WKB barrier penetration: the factor exp(−2·K) and its prefactor

1. Premises and conventions

A particle of mass m and energy E moves along x in a real potential V(x). With the time factor exp(−iEt/ħ), its wave function obeys

ψ″ = (2m/ħ²)(V − E)ψ,   (1)

where a prime means d/dx. With p² = 2m(E − V), we write k = p/ħ where E > V and κ = |p|/ħ where E < V, both taken positive. The probability current is j = (ħ/m) Im(ψ*ψ′). It is independent of x, because (1) makes ψ*ψ″ real. The particle arrives from the left. The transmission probability T and the reflection probability R are the magnitudes of the transmitted and reflected currents divided by the incident current.

Sections 2 to 5 rest on three premises.

P1. V is smooth, tends to zero as x → ±∞ and has a single maximum V₀, with 0 < E < V₀. The two turning points x₁ < x₂, at which V = E, have V′ ≠ 0.

P2. Outside a neighbourhood of each turning point, k and κ vary slowly: the quantities ε and δ defined in section 2 are small compared with 1.

P3. Within each neighbourhood V may be replaced by its tangent. Each neighbourhood extends over many lengths ℓ = (ħ²/(2m|V′|))^(1/3) to both sides of its turning point, where V′ is evaluated, and the two do not overlap.

The barrier integral is the pure number

K = (1/ħ) ∫ |p| dx = ∫ κ dx, from x₁ to x₂.   (2)

By the semiclassical limit we mean ħ → 0 at fixed m, E and V(x). In this limit K grows as 1/ħ.

2. Waves away from the turning points

Where E > V, put ψ = A exp(iS) with real A and S. The real and imaginary parts of (1) are

A″/A − (S′)² + k² = 0,   (A²S′)′ = 0.

The WKB approximation drops A″/A against k². The first equation then gives S′ = ±k, and the second gives A ∝ k^(−1/2). The resulting waves, and their counterparts under the barrier, are

u = k^(−1/2) exp(±i ∫ k dx),   v = κ^(−1/2) exp(± ∫ κ dx).   (3)

The wave u carries the current ±ħ/m whatever the local value of k. Ratios of currents are therefore ratios of the squared moduli of the coefficients of such waves.

To see what has been dropped, differentiate u twice:

u″ + k²(1 − ε)u = 0,   ε = 3(k′)²/(4k⁴) − k″/(2k³).   (4)

Likewise v″ − κ²(1 + ε)v = 0, with κ in place of k in ε. The WKB waves thus solve a problem whose local wave number differs from the true one by the fraction |ε|/2, to first order in ε. Over an interval this shifts the phase or the exponent by up to δ/2, where

δ = ∫ |ε| k dx,

again with κ in place of k under the barrier. Premise P2 requires both |ε| ≪ 1 and δ ≪ 1. At a turning point k vanishes and ε diverges, so a different solution is needed there.

3. Connection across a linear turning point

Define z = (x − x₁)/ℓ₁ near x₁ and z = (x₂ − x)/ℓ₂ near x₂, with ℓ₁ and ℓ₂ the lengths of P3. In both cases z is positive under the barrier, and the tangent is V − E = |V′|ℓz. Equation (1) becomes Airy's equation,

d²ψ/dz² = zψ,   (5)

with the independent solutions Ai(z) and Bi(z). In terms of ζ = (2/3)|z|^(3/2), their standard leading asymptotic forms are

z → +∞:   Ai ≈ exp(−ζ)/(2√π z^(1/4)),   Bi ≈ exp(ζ)/(√π z^(1/4)),

z → −∞:   Ai ≈ cos(ζ − π/4)/(√π |z|^(1/4)),   Bi ≈ −sin(ζ − π/4)/(√π |z|^(1/4)).   (6)

On the tangent, k or κ equals |z|^(1/2)/ℓ. Its integral from the turning point has magnitude ζ, and (4) gives |ε| = 5/(16|z|³). The WKB waves therefore hold for |z| ≫ 1, which is also where (6) holds.

The curvature of V changes that integral by η|z|^(5/2)/10 in magnitude, to first order in η = ℓ|V″/V′|. Where V″ ≠ 0 at the turning point and the curvature term is the leading correction to the tangent, the Airy and WKB forms thus share the range 1 ≪ |z| ≪ η^(−2/5). Since η ∝ ħ^(2/3), this range opens up in the semiclassical limit. Each neighbourhood contributes a value ζ ≫ 1 to (2), so P3 implies K ≫ 1.

Let θ be the integral of k from the turning point into the allowed region, and s the integral of κ from the turning point into the barrier, both counted positive. Multiplying (6) by √(πℓ) turns |z|^(−1/4)/√π into k^(−1/2) or κ^(−1/2), and gives the connection formulas

k^(−1/2) cos(θ − π/4) ↔ (1/2) κ^(−1/2) exp(−s),   (7a)

−k^(−1/2) sin(θ − π/4) ↔ κ^(−1/2) exp(s).   (7b)

Each line lists the leading forms of one solution on the two sides of the turning point: Ai in (7a) and Bi in (7b). The slope V′ has dropped out, so the same formulas serve at x₁ and at x₂, whether or not the barrier is symmetric.

4. Crossing the barrier

Subscripts 1 and 2 on θ and s name the turning point from which they are measured. To the right of the barrier there is a transmitted wave and no incoming one. Since θ₂ increases with x, we choose its amplitude and phase as

ψ = k^(−1/2) exp[i(θ₂ − π/4)] = k^(−1/2) [cos(θ₂ − π/4) + i sin(θ₂ − π/4)].

Applying (7a) to the cosine and (7b) to the sine gives, under the barrier,

ψ = κ^(−1/2) [(1/2) exp(−s₂) − i exp(s₂)].

By (2), s₁ + s₂ = K at every point of the barrier. The same function, measured from x₁, is therefore

ψ = κ^(−1/2) [(1/2) exp(−K) exp(s₁) − i exp(K) exp(−s₁)].   (8)

Now apply (7b) to the first term and (7a) to the second, at x₁. With φ = θ₁ − π/4, the wave to the left of the barrier is

ψ = −k^(−1/2) [(1/2) exp(−K) sin φ + 2i exp(K) cos φ].

Writing the sine and cosine as exponentials gives

ψ = −i k^(−1/2) [A₊ exp(−iφ) + A₋ exp(iφ)],   A± = exp(K) ± (1/4) exp(−K).   (9)

The phase θ₁ decreases as x increases. Hence exp(−iφ) moves to the right and is the incident wave, while exp(iφ) is the reflected wave. The transmitted coefficient has modulus 1, so T = 1/A₊² and R = A₋²/A₊². We call this value of T, obtained from the connection formulas, T_c:

T_c = exp(−2·K)/[1 + (1/4) exp(−2·K)]².   (10)

Because A₊² − A₋² = 1, these probabilities satisfy R + T_c = 1.

5. The leading term and its prefactor

Expanding (10) for K ≫ 1 gives

T_c = exp(−2·K) [1 − (1/2) exp(−2·K) + …].   (11)

The second term has to be compared with what was dropped in section 2. On a fixed interval free of turning points, k ∝ 1/ħ and ε ∝ ħ², so δ ∝ ħ. Corrections of this relative order were left out of the large term exp(K) in A₊. The small term that was kept has the relative size (1/4) exp(−2·K), which vanishes faster than any power of ħ. The premises therefore fix the leading term of (10) and do not fix its denominator. The result that they support is

T ≈ exp(−2·K),   (12)

with a prefactor equal to 1 in the semiclassical limit.

The value 1 can be traced through section 4. The transmitted wave of unit amplitude joins an exponential whose coefficient has modulus 1 at x₂ and exp(K) at x₁. Formula (7a) turns this into a standing wave of amplitude 2 exp(K). The incident wave has half of that amplitude, and the factors 2 and 1/2 cancel.

6. Sharp edges: the rectangular barrier

Let V = V₀ for 0 < x < d and V = 0 elsewhere, with 0 < E < V₀. The steps violate P1 and P3, so (7a) and (7b) do not apply. Instead ψ and ψ′ are continuous at each step, since (1) keeps ψ″ finite. Here k = √(2mE)/ħ and κ = √(2m(V₀ − E))/ħ are constants, and K = κd.

Take ψ = exp[ik(x − d)] for x > d. The solution under the barrier with the same value and slope at x = d is

ψ = cosh κ(x − d) + i(k/κ) sinh κ(x − d).

For x < 0 write ψ = A exp(ikx) + B exp(−ikx). Continuity at x = 0 gives

A = (1/2)[ψ(0) + ψ′(0)/(ik)] = cosh K + (i/2)(κ/k − k/κ) sinh K.

The wave number is the same on both sides, so T = 1/|A|². Using cosh²K = 1 + sinh²K, we find

1/T = 1 + (4/P) sinh²K,   P = 16k²κ²/(k² + κ²)² = 16E(V₀ − E)/V₀².

Writing out sinh²K turns this into

T = P exp(−2·K)/[1 + (P − 2) exp(−2·K) + exp(−4·K)].   (13)

The factor P lies between 0 and 4 and reaches 4 at E = V₀/2. For a thick barrier, κd ≫ 1, the denominator therefore tends to 1, and

T ≈ [16E(V₀ − E)/V₀²] exp(−2κd).   (14)

The exponent is that of (12), but the prefactor is P. As P does not contain ħ, the difference persists in the semiclassical limit.

The difference arises at the edges. At a step, the decaying wave κ^(−1/2) exp(−κx) joins κ^(−1/2)[cos kx − (κ/k) sin kx], a standing wave of amplitude k^(−1/2) √((k² + κ²)/(kκ)). At a linear turning point, (7a) gives the amplitude 2k^(−1/2) instead. The squared ratio of the second amplitude to the first is 4kκ/(k² + κ²), and P is the product of two such factors, one for each edge.

7. The symmetric Eckart barrier

The potential

V(x) = V₀/cosh²(x/a)   (15)

satisfies P1, and both K and T can be found for it in closed form. Define

y = x/a,   λ = a√(2mV₀)/ħ,   q = a√(2mE)/ħ,   μ = √(λ² − 1/4),

and take λ > 1/2, so that μ is real. Equation (1) becomes

d²ψ/dy² + (q² − λ²/cosh²y)ψ = 0.   (16)

The barrier integral is K = ∫ √(λ²/cosh²y − q²) dy between the zeros of the root. Substitute sinh y = b sin t, with b² = λ²/q² − 1 and t running from −π/2 to π/2:

K = q ∫ b² cos²t/(1 + b² sin²t) dt.

The numerator equals (1 + b²) − (1 + b² sin²t), and the integral of 1/(1 + b² sin²t) over this range is π/√(1 + b²). Since √(1 + b²) = λ/q,

K = π(λ − q) = πλ[1 − √(E/V₀)].   (17)

To solve (16) without approximation, put ξ = (1 − tanh y)/2 and ψ = (2 cosh y)^(iq) f(ξ). With 1/cosh²y = 4ξ(1 − ξ) and dξ/dy = −2ξ(1 − ξ), it becomes

ξ(1 − ξ) d²f/dξ² + (1 − iq)(1 − 2ξ) df/dξ − (λ² − q² − iq) f = 0.

This is the hypergeometric equation with the parameters

α = 1/2 − iq + iμ,   β = 1/2 − iq − iμ,   γ = 1 − iq.

As y → +∞, ξ tends to 0 and (2 cosh y)^(iq) approaches exp(iqy). The solution f = ₂F₁(α, β; γ; ξ), which equals 1 at ξ = 0, thus describes a transmitted wave of unit amplitude.

As y → −∞, 1 − ξ approaches exp(2y) and (2 cosh y)^(iq) approaches exp(−iqy). Since γ − α − β = iq is not an integer, Gauss's connection formula between ξ = 0 and ξ = 1 applies. It gives f ≈ B + A(1 − ξ)^(iq), with

A = Γ(γ)Γ(−iq)/[Γ(α)Γ(β)],   B = Γ(γ)Γ(iq)/[Γ(γ − α)Γ(γ − β)].

Hence ψ ≈ A exp(iqy) + B exp(−iqy), and A is the incident amplitude. For real w the gamma function obeys |Γ(1 + iw)|² = πw/sinh πw, |Γ(iw)|² = π/(w sinh πw) and |Γ(1/2 + iw)|² = π/cosh πw. The exact transmission probability of the Eckart barrier, T_E = 1/|A|², is then

T_E = sinh²(πq)/[cosh π(μ − q) cosh π(μ + q)].   (18)

For comparison with (10), define C = exp[2π(λ − μ)], so that exp[−2π(μ − q)] = C exp(−2·K) by (17). Writing the hyperbolic functions as exponentials gives

T_E = [C exp(−2·K)/(1 + C exp(−2·K))] × (1 − exp(−2πq))²/(1 + exp[−2π(μ + q)]).   (19)

In the semiclassical limit λ, q and K all grow as 1/ħ. The ratio T_E/exp(−2·K) then equals C up to exponentially small terms. Because λ − μ = 1/[4(λ + μ)],

C = exp[π/(2(λ + μ))] = 1 + π/(4λ) + O(1/λ²).   (20)

The prefactor tends to 1, as (12) states, and its first correction is proportional to ħ, the order found in section 5. Expanding the first bracket of (19) also gives a relative correction −C exp(−2·K). Its coefficient tends to −1, whereas (11) has −1/2. For this barrier the denominator of (10) thus does not reproduce even the exponentially small correction.

8. Numerical illustration: a model of collinear H + H₂

We model the collinear exchange H + H₂ → H₂ + H as motion along a single coordinate x over the barrier (15), with E the energy of that motion. The mass is taken as the reduced mass of atom and molecule. For an atomic mass m_H = 1.008 amu, it is m = 2m_H/3 = 0.672 amu. The height V₀ = 0.40 eV and the width parameter a = 0.40 Å are assumed round values, so the results are those of the model.

These inputs give λ = 4.536, μ = 4.509 and C = 1.190. The table lists K from (17), the leading term (12), T_c from (10) and T_E from (18).

E (eV) | K | exp(−2·K) | T_c | T_E | T_E/exp(−2·K)
0.05 | 9.21 | 9.96 × 10⁻⁹ | 9.96 × 10⁻⁹ | 1.18 × 10⁻⁸ | 1.190
0.10 | 7.13 | 6.47 × 10⁻⁷ | 6.47 × 10⁻⁷ | 7.70 × 10⁻⁷ | 1.190
0.20 | 4.17 | 2.37 × 10⁻⁴ | 2.37 × 10⁻⁴ | 2.82 × 10⁻⁴ | 1.189
0.30 | 1.91 | 0.0220 | 0.0217 | 0.0255 | 1.159
0.38 | 0.361 | 0.486 | 0.386 | 0.366 | 0.754

Over the first three rows T_E rises by a factor of 2.4 × 10⁴, while the ratio in the last column agrees with C to better than one part in a thousand. In these rows exp(−2·K) lies 16 percent below T_E. The denominator of (10) does not close this gap: it lowers the estimate further, by 0.012 percent in the third row and by less in the first two.

In the fourth row the factor 1 + C exp(−2·K) of (19) has reached 1.026, which accounts for the drop of the ratio below C. In the fifth row K is smaller than 1, so the consequence K ≫ 1 of P3 is violated. There both exp(−2·K) and T_c exceed T_E.

The comparison of (18) and (10) with the leading term (12) extends to the energies between the rows: the figure shows T_E and T_c, each divided by exp(−2·K), against E for V₀ = 0.40 eV, a = 0.40 Å and m = 0.672 amu. Well below the top of the barrier the exact ratio stays close to C = 1.190, while that of T_c stays close to 1 and never exceeds it. Both fall as E approaches V₀, and beyond the line K = 1, at E = 0.346 eV, the exact curve drops first below 1 and then below that of T_c.

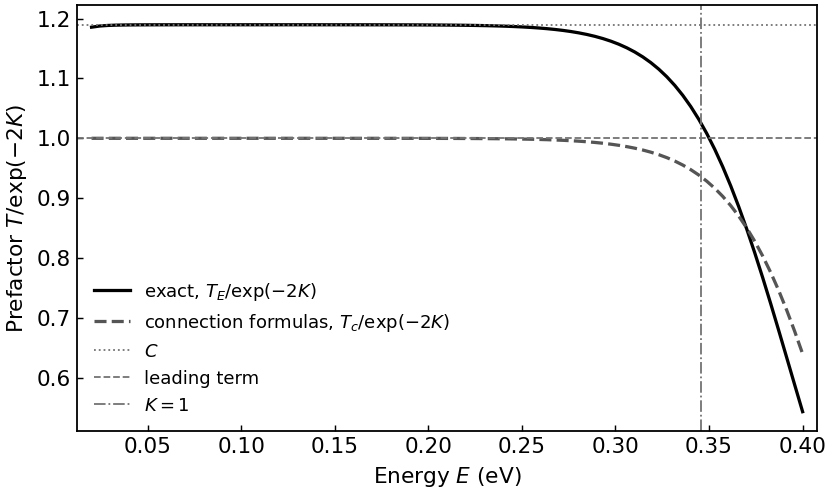

The third row has E = V₀/2, where the sharp-edge prefactor is P = 4.0. Attaching it to exp(−2·K) would overestimate T_E by a factor of 3.36. The prefactor of this smooth barrier at that energy is 1.19, and by (19) and (20) it tends to 1 as λ grows at fixed E/V₀.